Follow one oxygen vacancy across the film, from the metal gate to the far side. It carries charge $+2e$, and the vacancies already there make the trip uphill: the electrical cost is $2\psi$, where $\psi$ is the energy by which their charge lowers the oxide bands at the far side. In equilibrium, the drop in density pays for that climb:

$$\psi=\frac{kT}{2}\ln\frac{n_0}{n_t}$$

No field leaves the far side during this anneal, so $\psi$ is also the loss in effective work function: you can measure it with a ruler.

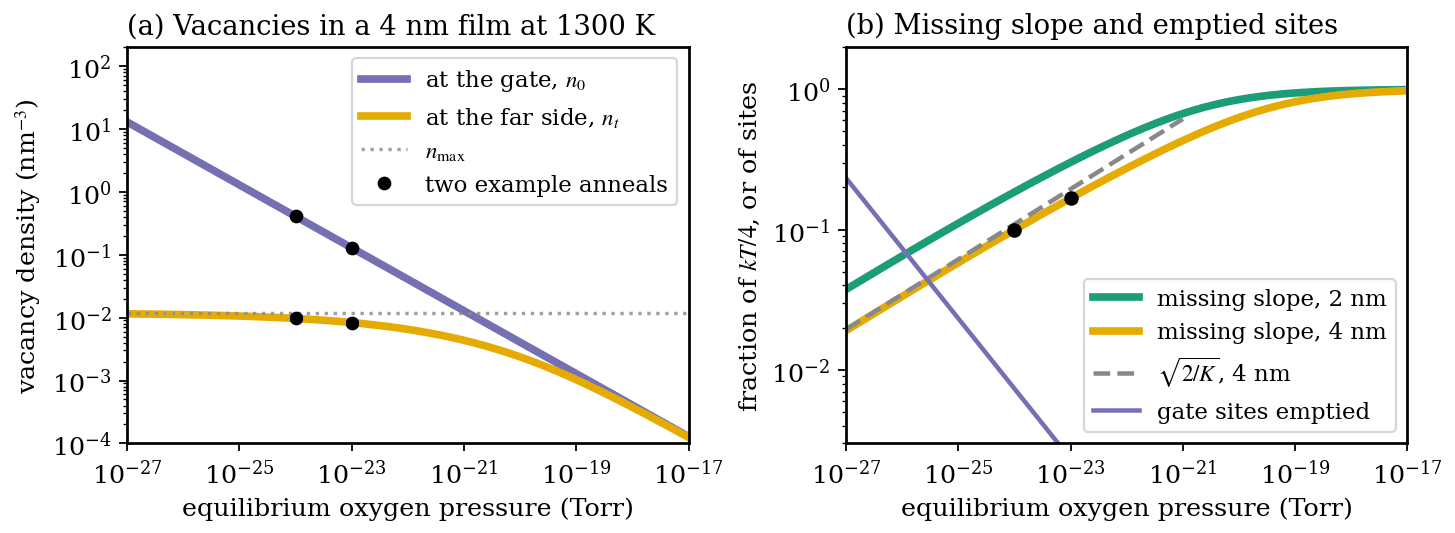

In panel (a), take the vertical gap between the blue and yellow curves. At 1300 K, $kT=0.112$ eV, so each decade of gap is worth 0.129 eV. The left pair of dots is about 1.6 decades apart, which gives a loss of 0.21 eV. Do the same for the right pair and subtract: that is the work function regained with ten times more oxygen.

For a finer value of this small difference, use panel (b). If the far-side density stayed constant, the gain would be $(kT/4)\ln 10=0.064$ eV. The yellow curve shows what fraction of that slope is missing. Average its two dots and take that share off 0.064 eV. Your two answers should agree within about 0.01 eV.

**Can you just use $kT/4$?** Not with a channel connected to the gate during the anneal: its field changes the limit. Otherwise, choose the error you can accept, say 10%, and stay where your film's curve is below it. For 4 nm, that means no more oxygen than at the left dot. For 2 nm, follow the teal curve down to 0.1, then drop vertically to the thin blue line. It tells you what share of the gate-side oxygen sites must be empty to earn that simplicity.

Before you use the number: this is a mean-field model of HfO₂ with rough typical inputs, and it assumes that our vacancy stays put during cooling. If the vacancies keep moving until 600 K, they drift back towards the gate and the tenfold step yields only 0.029 eV. I'd check your cooling rate first.